# Critical point and coexistence curve of adatoms on a square lattice

Dear colleague,

Silver adatoms on a wide Ag(001) terrace can be modelled as a square lattice gas. Below a critical temperature $T_c$ this gas splits into a dilute phase of coverage $\theta_-$ and a dense phase of coverage $\theta_+$. For an attraction $w>0$ between nearest neighbours,

$$kT_c=\frac{w}{2\ln(1+\sqrt2)},\qquad \theta_\pm=\frac12\pm\frac12\left[1-\sinh^{-4}\!\frac{w}{2kT}\right]^{1/8}\quad(T<T_c).$$

The prefactor of $w$ in $kT_c$ is 0.567. I derive both formulas twice, first from the Onsager–Yang solution and then from a transfer matrix without it.

## The model

Each site $i$ has occupation $n_i=0$ or $1$ and four neighbours. The grand-canonical weight is $e^{-\mathcal H/kT}$ with

$$\mathcal H=-w\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i ,$$

where each bond is counted once and $\mu$ is measured from the energy of an isolated adatom. By the Lee–Yang theorem for attractive pairs, the zeros of the partition function in $\zeta=e^{(\mu+2w)/kT}$ lie on $|\zeta|=1$. The coverage is therefore analytic in real $\mu$ except possibly at $\mu=-2w$, and coexistence has to be sought there.

I use throughout

$$\kappa=\frac{w}{4kT},\qquad S=\sinh(2\kappa),\qquad C=\cosh(2\kappa) .$$

## First derivation: Ising spins and the Onsager–Yang solution

Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Since every site belongs to four bonds,

$$\mathcal H=-\frac w4\sum_{\langle ij\rangle}s_is_j-\left(w+\frac\mu2\right)\sum_i s_i+\text{const}.$$

This is an Ising ferromagnet with coupling $J=w/4$, whose field vanishes at $\mu=-2w$. Onsager's free energy per site in zero field is

$$-\frac{f}{kT}=\ln2+\frac1{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln\left[C^2-S(\cos a+\cos b)\right]da\,db .$$

The bracket is smallest at $a=b=0$, where it equals $(1-S)^2$ because $C^2=1+S^2$. For $S\ne1$ it stays positive and $f$ is analytic in $T$. Near $S=1$ and small $a,b$ the bracket becomes $(S-1)^2+(a^2+b^2)/2$ to leading order. Integration over this region leaves the singular term

$$-\frac{1}{2\pi}(S-1)^2\ln|S-1| ,$$

whose second derivative diverges. The critical point is thus $S=1$, or

$$\frac{w}{2kT_c}=\operatorname{arsinh}1=\ln(1+\sqrt2).$$

Yang's result for the spontaneous magnetisation, the limit of $\langle s\rangle$ as the field tends to $0^+$ after the lattice has become infinite, is

$$m=(1-S^{-4})^{1/8}\quad(S>1),\qquad m=0\quad(S\le1).$$

Reversing the field reverses $m$. As $\mu$ passes through $-2w$ below $T_c$, the coverage $\theta=(1+\langle s\rangle)/2$ therefore jumps from $(1-m)/2$ to $(1+m)/2$. With $2\kappa=w/(2kT)$ these are the stated $\theta_\pm$.

## Second derivation: transfer matrix and pair correlation

**Bond weights.** At $\mu=-2w$, share the term $2wn_i$ equally among the four bonds of site $i$. Because $n^2=n$, each bond contributes

$$-wn_in_j+\frac w2(n_i+n_j)=\frac w2(n_i-n_j)^2 .$$

A filled site beside an empty one has weight $x=e^{-w/2kT}=e^{-2\kappa}$, and a like pair has weight 1.

**Transfer matrix.** Take rows of $L$ sites closed into a ring, $L$ even. Let $Z_j=2n_j-1$, let $X_j$ exchange filled and empty, and let $Y_j=iX_jZ_j$. A vertical bond gives $1+xX_j\propto e^{\kappa^*X_j}$ with $\tanh\kappa^*=x$, hence $\sinh(2\kappa^*)=1/S$ and $\cosh(2\kappa^*)=C/S$. Up to a constant factor, the symmetric transfer matrix is

$$V=V_2^{1/2}V_1V_2^{1/2},\quad V_1=e^{\kappa^*\sum_j X_j},\quad V_2=e^{\kappa\sum_j Z_jZ_{j+1}} .$$

Its entries are positive. By the Perron–Frobenius theorem its top eigenvector $\psi$ is unique, real and positive, so $\prod_jX_j=+1$ on it. On an infinitely long cylinder, correlations within a row are expectation values in $\psi$.

**Fermions.** Define

$$a_j=\Big(\prod_{l<j}X_l\Big)Z_j,\qquad b_j=\Big(\prod_{l<j}X_l\Big)Y_j .$$

These operators square to 1 and anticommute with one another, and

$$X_j=ia_jb_j,\qquad Z_jZ_{j+1}=ib_ja_{j+1}.$$

In the sector $\prod_jX_j=+1$ the ring closes with $a_L=-a_0$, so the wave numbers are odd multiples of $\pi/L$. Let $a_q=\sum_je^{-iqj}a_j$, and likewise $b_q$. Conjugation $O\to UOU^{-1}$ acts on the column $(a_q,b_q)$ as the matrix $B$ for $U=V_1$ and $A_q$ for $U=V_2^{1/2}$:

$$B=\frac1S\begin{pmatrix}C&-i\\ i&C\end{pmatrix},\quad A_q=\begin{pmatrix}\cosh\kappa&ie^{-iq}\sinh\kappa\\-ie^{iq}\sinh\kappa&\cosh\kappa\end{pmatrix}.$$

For $V$ the product is

$$A_qBA_q=\cosh\varepsilon_q\,\mathbf 1+\begin{pmatrix}0&ie^{-iq}g\\-ie^{iq}\bar g&0\end{pmatrix},$$

$$\cosh\varepsilon_q=S+\frac1S-\cos q,\qquad g(q)=C-\frac{C\cos q+i\sin q}{S}.$$

All factors have determinant 1, so $|g|=\sinh\varepsilon_q$. Since $S+1/S\ge2$ and $q\neq0$, we can take $\varepsilon_q>0$.

Write $\hat g=g/|g|$. The combination $a_q+ie^{-iq}\hat g\,b_q$ is multiplied by $e^{\varepsilon_q}$ under conjugation, so it would raise the largest eigenvalue of the fermionic $V$. It must annihilate the top state of that operator. This state is non-degenerate for every $\kappa>0$, so its parity $\prod_jX_j$ cannot change with $\kappa$. As $\kappa\to0$ it has all $X_j=+1$, which fixes the parity at $+1$. The state is therefore $\psi$:

$$(a_q+ie^{-iq}\hat g\,b_q)\psi=0 .$$

**Pair correlation.** For $j\ne l$, the matrices $a_ja_l$ and $b_jb_l$ are real and antisymmetric, so their expectation values in the real vector $\psi$ vanish. Multiplying the annihilation condition by $b_j$ and letting $L\to\infty$ at $S\ne1$ gives

$$\langle ib_ja_{l+1}\rangle=c_{j-l},\qquad c_n=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{-iqn}\hat g(q).$$

Since $Z_0Z_R=\prod_{j=0}^{R-1}(ib_ja_{j+1})$, Wick's theorem yields a Toeplitz determinant:

$$\langle Z_0Z_R\rangle=\det\,[c_{j-l}]_{j,l=0}^{R-1}.$$

**Large distance.** With $t=\tanh\kappa$, direct multiplication confirms

$$g=\frac{e^{2\kappa}}2(1-pe^{iq})(1-re^{-iq}),\qquad p=\frac xt,\quad r=xt .$$

Here $r<1$. For $p<1$, $\ln\hat g$ is smooth and periodic, with Fourier coefficients

$$\ell_0=0,\qquad \ell_n=-\ell_{-n}=-\frac{p^n-r^n}{2n}\quad(n>0).$$

Szegő's strong limit theorem then gives

$$\lim_{R\to\infty}\langle Z_0Z_R\rangle=\exp\sum_{n=1}^\infty n\ell_n\ell_{-n}=\left[\frac{(1-p^2)(1-r^2)}{(1-pr)^2}\right]^{1/4}.$$

Insert $t=(1-x)/(1+x)$ and $S=(1-x^2)/(2x)$. The bracket becomes $1-S^{-4}$, so the limit is $(1-S^{-4})^{1/4}$.

**Coverages.** By the Aizenman–Higuchi theorem, every equilibrium state at $\mu=-2w$ is a mixture of a dense and a dilute pure phase. Exchange of filled and empty sites swaps them, so $\theta_++\theta_-=1$, and the symmetric state found here contains both with weight $1/2$. Distant sites are uncorrelated within a pure phase, where $\langle Z\rangle=2\theta_\pm-1$. Hence

$$(2\theta_\pm-1)^2=(1-S^{-4})^{1/4},$$

which is the stated coexistence curve.

**Critical point.** The condition $p<1$ ends at $x=t$, that is, at $x^2+2x-1=0$. The positive root $x=\sqrt2-1$ gives $w/(2kT_c)=\ln(1+\sqrt2)$. There $S=1$ and $\theta_+-\theta_-$ tends to zero. Griffiths' inequality says that $\theta_+-\theta_-$ cannot increase when $w/kT$ decreases, so it remains zero for all $T\ge T_c$.

## Values for your terrace

I take an assumed $w=$ 0.25 eV. The model's critical temperature is then 1646 K. This is a property of the lattice gas with that $w$, not a measured property of silver.

| $T$ (K) | $w/(2kT)$ | $\theta_-=1-\theta_+$ | $e^{-2w/kT}$ |
|---|---|---|---|
| 400 | 3.63 | 5.03 × 10⁻⁷ | 5.02 × 10⁻⁷ |
| 600 | 2.42 | 6.52 × 10⁻⁵ | 6.31 × 10⁻⁵ |
| 800 | 1.81 | 7.93 × 10⁻⁴ | 7.08 × 10⁻⁴ |

The last column is the low-temperature limit. With $z=e^{-w/kT}$ one has $S^{-4}=[4z/(1-z)^2]^2$, and expansion of the eighth root gives $\theta_-/z^2\to1$ as $z\to0$. The energy $2w$ is the cost of breaking two bonds, which is what detaching an atom from a kink requires.

The curve can also be read backwards. A layer of mean coverage $\theta<1/2$ meets the coexistence curve on cooling at

$$T=\frac{w}{2k\,\operatorname{arsinh}\!\left\{[1-(1-2\theta)^8]^{-1/4}\right\}} .$$

For $\theta=$ 0.1 this is 1587 K in the model.

The coexistence curve is a dome with a broad, flat top and steep sides: at $\theta=$ 0.1 it has already reached 96 % of $T_c$, and its dilute and dense branches meet at $\theta=1/2$. Plotted is the temperature at which a layer of mean coverage $\theta$ meets the curve on cooling, for fixed $w=$ 0.25 eV, with the branch at $\theta>1/2$ given by $\theta_++\theta_-=1$.

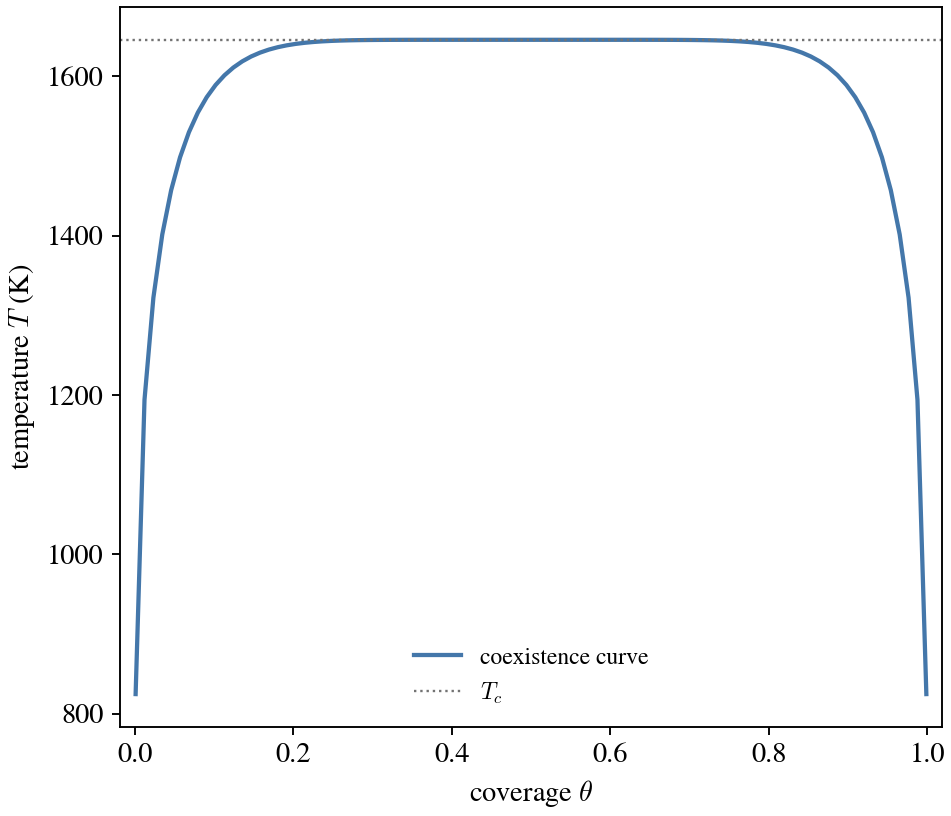

## What each route assumes

Both routes assume equilibrium on an infinite terrace of equivalent, fixed sites, at most one adatom per site, and an attraction confined to nearest neighbours and equal along both lattice directions. Both use the Lee–Yang theorem to place coexistence at $\mu=-2w$.

- **The first route** takes Onsager's free energy and Yang's magnetisation as known. Its own steps are the change of variables, the location of the singularity and the translation of magnetisation into coverage.
- **The second route** uses neither of those results. It relies on the Perron–Frobenius theorem for the top eigenvector, Wick's theorem for the fermionic state, Szegő's theorem for a smooth symbol without winding, the Aizenman–Higuchi theorem for the phases, and Griffiths' inequality above $T_c$.